\section*{When is a charge-controlled memristor passive, and can a negative memristance be excused as stored energy?}

I have a compact model of an HfO$_2$ memory cell in the form $v=M(q)\,i$. Its memristance $M(q)$ is a straight line running from a high off-state value to a low on-state value. Nothing in the code stops the charge from running past the on-state limit, and there the line eventually drops below zero. I have been told that the element is passive if and only if $M(q)\ge 0$ for every admissible $q$. Three points bother me:
\begin{itemize}
\item Could the cell, where $M<0$, be returning energy that it absorbed earlier, so that it is still passive?
\item Would it be enough for $M$ to be positive on average over the range of $q$?
\item Is a falling stretch of the $v$--$i$ trace already a sign of trouble?
\end{itemize}

\section*{Answer}

The criterion is right, and the answer to all three questions is no. The proof uses the power balance in one direction and a small charge cycle in the other.

\subsection*{Premises and conventions}

The current $i$ is counted positive when it enters the terminal marked $+$ for $v$, so $vi$ is the power delivered \emph{to} the element. The element obeys
\begin{equation}
v(t)=M\bigl(q(t)\bigr)\,i(t),\qquad \frac{dq}{dt}=i(t),\qquad q(0)=q_0 .
\label{eq:law}
\end{equation}
I assume the following.
\begin{enumerate}
\item The admissible charges form an interval $\mathcal Q$ of non-zero length, and $M$ is real and continuous on $\mathcal Q$.
\item An admissible current is piecewise continuous on a finite time span $[0,T]$, satisfies $|i|\le I_{\max}$ for some fixed $I_{\max}>0$, and keeps $q(t)$ in $\mathcal Q$. Every such current may be applied.
\end{enumerate}
The energy absorbed up to time $T$ is
\begin{equation}
E=\int_0^T v\,i\,dt=\int_0^T M\bigl(q(t)\bigr)\,i(t)^2\,dt .
\label{eq:energy}
\end{equation}

To settle the question about stored energy, define the available energy of the state $q_0$ as the most that can be drawn from it:
\begin{equation}
E_A(q_0)=\sup_{T,\;i}\,(-E).
\label{eq:avail}
\end{equation}
The choice $T=0$ gives $E=0$, so $E_A\ge 0$. An element that can return no more than a finite initial store has a finite $E_A$. I call the element passive if $E_A(q_0)$ is finite for every $q_0\in\mathcal Q$. This definition permits storage. A stricter definition demands $E\ge 0$ for every admissible current and every $q_0$. The two turn out to agree here.

\textbf{Claim.} The following statements are equivalent:
\begin{itemize}
\item[(a)] $M(q)\ge 0$ for every $q\in\mathcal Q$;
\item[(b)] $E\ge 0$ for every $q_0\in\mathcal Q$ and every admissible current;
\item[(c)] $E_A(q_0)$ is finite for every $q_0\in\mathcal Q$.
\end{itemize}

\subsection*{Non-negative $M$ implies passivity}

\emph{(a) implies (b).} If $M\ge 0$ on $\mathcal Q$, the integrand $M(q)\,i^2$ in \eqref{eq:energy} is non-negative at every instant. Hence $E\ge 0$.

\emph{(b) implies (c).} If $E\ge 0$ for every admissible current, then $-E\le 0$, so $E_A\le 0$. Together with $E_A\ge 0$ this gives $E_A(q_0)=0$, which is finite.

\subsection*{A negative value of $M$ destroys passivity}

It remains to show that (c) implies (a). I prove the contrapositive: if $M(q_*)<0$ at one admissible charge $q_*$, then $E_A$ is infinite.

\emph{Step 1: from a point to an interval.} Put $m=-M(q_*)/2>0$. By continuity there is a $\delta>0$ such that $|M(q)-M(q_*)|<m$ for all $q\in\mathcal Q$ with $|q-q_*|<\delta$. For these charges
\begin{equation}
M(q)<M(q_*)+m=-2m+m=-m .
\end{equation}
Since $\mathcal Q$ is an interval of non-zero length, this neighbourhood contains a closed interval $[a,b]$ with $a<b$. If $q_*$ is an end point of $\mathcal Q$, the interval lies on the inner side of it.

\emph{Step 2: one cycle.} Choose $0<I\le I_{\max}$. Start at $q=a$, apply $i=+I$ for a time $\tau=(b-a)/I$, then $i=-I$ for the same time. The charge goes from $a$ to $b$ and back, and stays admissible. On the way up $dt=dq/I$, so
\begin{equation}
E_\uparrow=\int_0^{\tau}M\,I^2\,dt=I\int_a^b M(q)\,dq .
\end{equation}
On the way down $dt=-dq/I$, while $i^2=I^2$ is unchanged:
\begin{equation}
E_\downarrow=\int_b^a M(q)\,I^2\left(-\frac{dq}{I}\right)=I\int_a^b M(q)\,dq .
\end{equation}
The two legs add instead of cancelling:
\begin{equation}
E_{\mathrm{cyc}}=2I\int_a^b M(q)\,dq\le -2Im\,(b-a)<0 .
\label{eq:cycle}
\end{equation}

\emph{Step 3: reaching the interval.} From any $q_0\in\mathcal Q$, drive the charge to $a$ with a constant current of magnitude $I$. The path stays in $\mathcal Q$ because $\mathcal Q$ is an interval. By the same substitution, the energy absorbed on the way is
\begin{equation}
E_0=I\int_{\min(q_0,a)}^{\max(q_0,a)}M(q)\,dq ,
\label{eq:approach}
\end{equation}
which is finite because $M$ is continuous on this closed, bounded path.

\emph{Step 4: repetition.} After $N$ cycles the absorbed energy is
\begin{equation}
E=E_0+N E_{\mathrm{cyc}}\le E_0-2NIm\,(b-a).
\end{equation}
The right-hand side tends to $-\infty$ as $N\to\infty$. Therefore $E_A(q_0)=\infty$, so (c) fails. This proves that (c) implies (a) and completes the equivalence. $\blacksquare$

\subsection*{Your three questions}

\textbf{Stored energy.} Each cycle returns $q$, the state variable of \eqref{eq:law}, to its starting value. Any stored energy that is a function of $q$ is then also back at its starting value, yet the source has gained $|E_{\mathrm{cyc}}|$. Repetition exceeds any finite initial store.

The flux does not reveal the gain either. With $\varphi(q)=\int M\,dq$, the voltage integral over the cycle is
\begin{equation}
\oint v\,dt=\oint M(q)\,dq=[\varphi(b)-\varphi(a)]+[\varphi(a)-\varphi(b)]=0 ,
\end{equation}
whereas $\oint v\,i\,dt$ is negative, because the sign of $i$ reverses together with that of $dq$. Since $\varphi'=M$, the criterion can also be stated as follows: the element is passive if and only if $\varphi(q)$ is non-decreasing on $\mathcal Q$.

\textbf{Positive average.} This does not suffice, because the source may choose a cycle confined to the negative interval. The numbers below include a wide sweep that absorbs energy although a narrow cycle inside it releases energy.

\textbf{Falling $v$--$i$ trace.} Where $M$ is differentiable and $di/dt\ne 0$, differentiating $v=M(q)i$ gives
\begin{equation}
\frac{dv}{di}=\frac{dv/dt}{di/dt}=M(q)+\frac{M'(q)\,i^2}{di/dt}.
\end{equation}
If $M'<0$ and the current rises slowly enough, the second term outweighs a positive $M$ and the trace falls. The absorbed power $M i^2$ is still positive. The quantity to check is the ratio $v/i=M(q)$, not the slope $dv/di$.

\subsection*{Numbers for the extrapolated HfO$_2$ compact model}

Write $x=q/Q_D$, with $x=0$ the off state and $x=1$ the on state. The straight line is
\begin{equation}
M=R_{\mathrm{off}}-(R_{\mathrm{off}}-R_{\mathrm{on}})\,x .
\label{eq:line}
\end{equation}
I take assumed parameters: $R_{\mathrm{on}}=$ 2 k$\Omega$, $R_{\mathrm{off}}=$ 20 k$\Omega$ and $Q_D=$ 10 pC. The results therefore belong to this model, not to the material.

Between the state limits, $M\ge R_{\mathrm{on}}>0$, so the model restricted to $0\le x\le 1$ is passive. Now let the code evaluate \eqref{eq:line} for every real $x$. The line crosses zero at
\begin{equation}
x_z=\frac{R_{\mathrm{off}}}{R_{\mathrm{off}}-R_{\mathrm{on}}},
\end{equation}
which is 1.11. Beyond this point the model is active.

Take a current of magnitude $I=$ 0.1 mA and cycle between $x_1=$ 1.2 and $x_2=$ 1.4. At these ends $M$ is $-$1.60 k$\Omega$ and $-$5.20 k$\Omega$. Inserting \eqref{eq:line} into \eqref{eq:cycle} gives
\begin{equation}
E_{\mathrm{cyc}}=2IQ_D(x_2-x_1)\left[R_{\mathrm{off}}-(R_{\mathrm{off}}-R_{\mathrm{on}})\frac{x_1+x_2}{2}\right].
\end{equation}
The value is $-$1.36 pJ: the source gains 1.36 pJ in each cycle of 40 ns.

The gain also survives the cost of getting there. Driving the cell from the off state to $x_1$ at the same current absorbs
\begin{equation}
E_0=IQ_D\left[R_{\mathrm{off}}x_1-\tfrac12(R_{\mathrm{off}}-R_{\mathrm{on}})x_1^2\right],
\end{equation}
or 11.0 pJ, and the way back absorbs the same amount. The smallest number of cycles that repays both is $N=$ 17. The complete excursion, off state to off state, then has
\begin{equation}
E_{\mathrm{net}}=2E_0+N E_{\mathrm{cyc}},
\end{equation}
which equals $-$1.04 pJ after 920 ns. The model has returned to its initial state and delivered net energy.

By contrast, one wide sweep from $x=0$ to $x_2$ and back at the same $|i|$ absorbs 20.7 pJ. Its positive total conceals the active region.

How far can such a sweep run into the active region before its total turns negative? The plot shows the energy absorbed from $x=0$ to $x_2$ and back as the turning point $x_2$ is varied, with the current magnitude held at 0.1 mA. The energy already falls beyond $x_z=$ 1.11, where $M$ changes sign, but the total stays positive until $x_2=2x_z=$ 2.22.

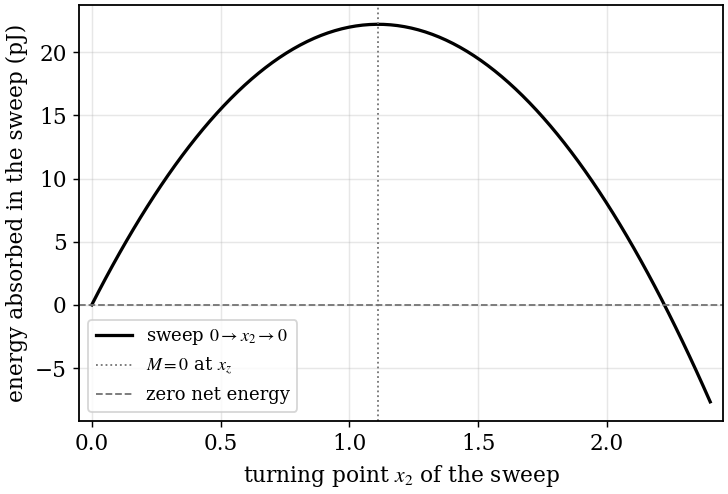

The repair follows from the criterion. Replace $x$ in \eqref{eq:line} by
\begin{equation}
\bar x=\min\bigl(1,\max(0,\,q/Q_D)\bigr).
\end{equation}
The memristance is then a continuous function of $q$ and satisfies $M\ge R_{\mathrm{on}}>0$ for every real $q$, so the model is passive for every admissible current. With this change, the cycle between $x_1$ and $x_2$ absorbs $2IR_{\mathrm{on}}Q_D(x_2-x_1)$, which is 0.800 pJ, where the unclamped line delivered 1.36 pJ.